# Clock skew in a mesh: the 2 × 2 array and the Fisher–Kung bound

**Claim.** For every clock tree on an $n\times n$ mesh, some pair of neighbouring cells has worst-case skew of at least $b(n-1)a$. Here $a$ is the cell pitch and $b$ a skew per length, defined below.

## Premises

- Cells are points on a square grid and communicate with their nearest neighbours.
- The clock tree is made of horizontal and vertical wires in the chip plane. The tree path $s$ between two cells is therefore at least their Manhattan distance.
- The delay per length of each wire segment can lie anywhere in $[m-b,\,m+b]$, with $m\ge b>0$, independently of the other segments.

If the paths to two cells part at a junction and continue over lengths $l_1$ and $l_2$, the shared part cancels. The worst-case skew is

$$S=m|l_1-l_2|+b(l_1+l_2)\ \ge\ b\,s,\qquad s=l_1+l_2 .$$

Equal legs give $S=bs$.

## Smallest model: four cells

Number the cells 1, 2, 3, 4 around the square. The part of any tree that joins them has four arms of total length $A$ and an inner segment $g$, where any of these lengths may be zero. The inner segment separates the cells two and two. Of the three sums

$$s_{12}+s_{34},\qquad s_{23}+s_{41},\qquad s_{13}+s_{24},$$

one equals $A$ and the other two equal $A+2g$. The diagonal sum therefore cannot exceed the larger of the two side sums. Each diagonal path is at least $2a$ long, so

$$4a\le s_{13}+s_{24}\le\max(s_{12}+s_{34},\,s_{23}+s_{41})\le 2\max_{\text{neighbours}}s .$$

Some neighbours are thus at least $2a$ apart along the tree.

An H reaches this value. Wire each column vertically and join the columns by a bar at height $ya$, with $0\le y\le1$. The longest neighbour path is $a\max(1+2y,\,3-2y)$, which is smallest at $y=\tfrac12$, where it equals $2a$. With the clock fed in at the middle of the bar, all legs are equal, and the smallest achievable worst-case skew is exactly

$$S_{2\times2}=2ab .$$

For an assumed pitch $a$ = 0.1 mm and an assumed $b$ = 5 ps/mm, this is 1.0 ps.

The two lines cross at $y=\tfrac12$, exactly on the lower bound of $2a$ for the longest neighbour path. They show the tree paths between the two bottom cells and between the two top cells of the H, in units of the pitch $a$, as the bar is moved up from the bottom row. Moving the bar off the middle in either direction shortens one path but lifts the other above the bound.

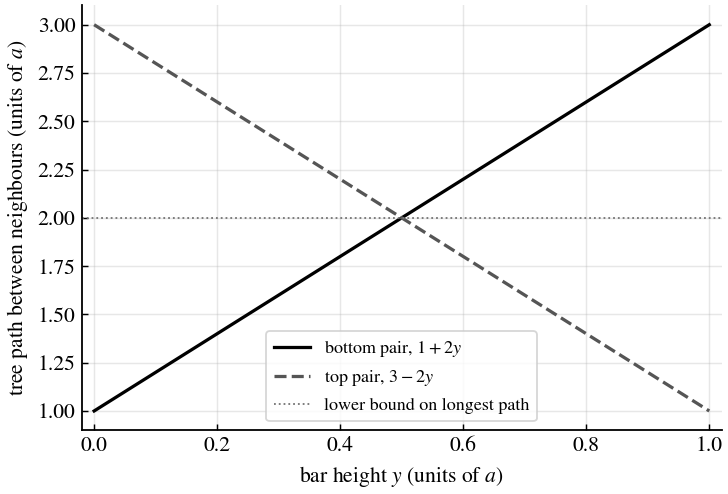

## General statement

Let $D$ be the longest tree path between neighbours.

1. The tree paths between successive cells of row $i$ form a subtree $R_i$. Those of column $j$ form a subtree $C_j$.
2. The crosses $R_i\cup C_j$ are subtrees that meet pairwise, since every row shares a cell with every column. By the Helly property of subtrees, all crosses share a point $p$.
3. Then $p$ lies in every row subtree or in every column subtree. Otherwise some $R_i$ and some $C_j$ would both miss it, and so would their cross.
4. Take the case of rows. In the first and in the last row, $p$ lies on a path between neighbours, so each of these rows has a cell within $D/2$ of $p$. These two cells are at most $D$ apart along the tree and at least $(n-1)a$ apart on the chip.

Hence $D\ge(n-1)a$, and the case of columns is the same. Some neighbours have $S\ge b(n-1)a$.

## Comparison

For $n=2^k$, nest the H. Each root-to-cell path has length

$$2a\sum_{j=0}^{k-1}2^{j-1}=(n-1)a .$$

Neighbours on opposite sides of the vertical midline part at the root, so their skew is $2(n-1)ab$, and no pair has more. The best tree therefore satisfies

$$(n-1)ab\ \le\ S_{\text{best}}\ \le\ 2(n-1)ab .$$

| Array | General lower bound (ps) | Nested H (ps) |
|---|---|---|
| 2 × 2 | 0.5 | 1.0 |
| 256 × 256 (accelerator) | 127.5 | 255.0 |

In the 2 × 2 array the upper value is the exact optimum, twice the general lower bound. For the accelerator, the two values bracket the optimum of the model. Both grow in proportion to $n-1$, so the order $bn$ can be neither avoided nor raised.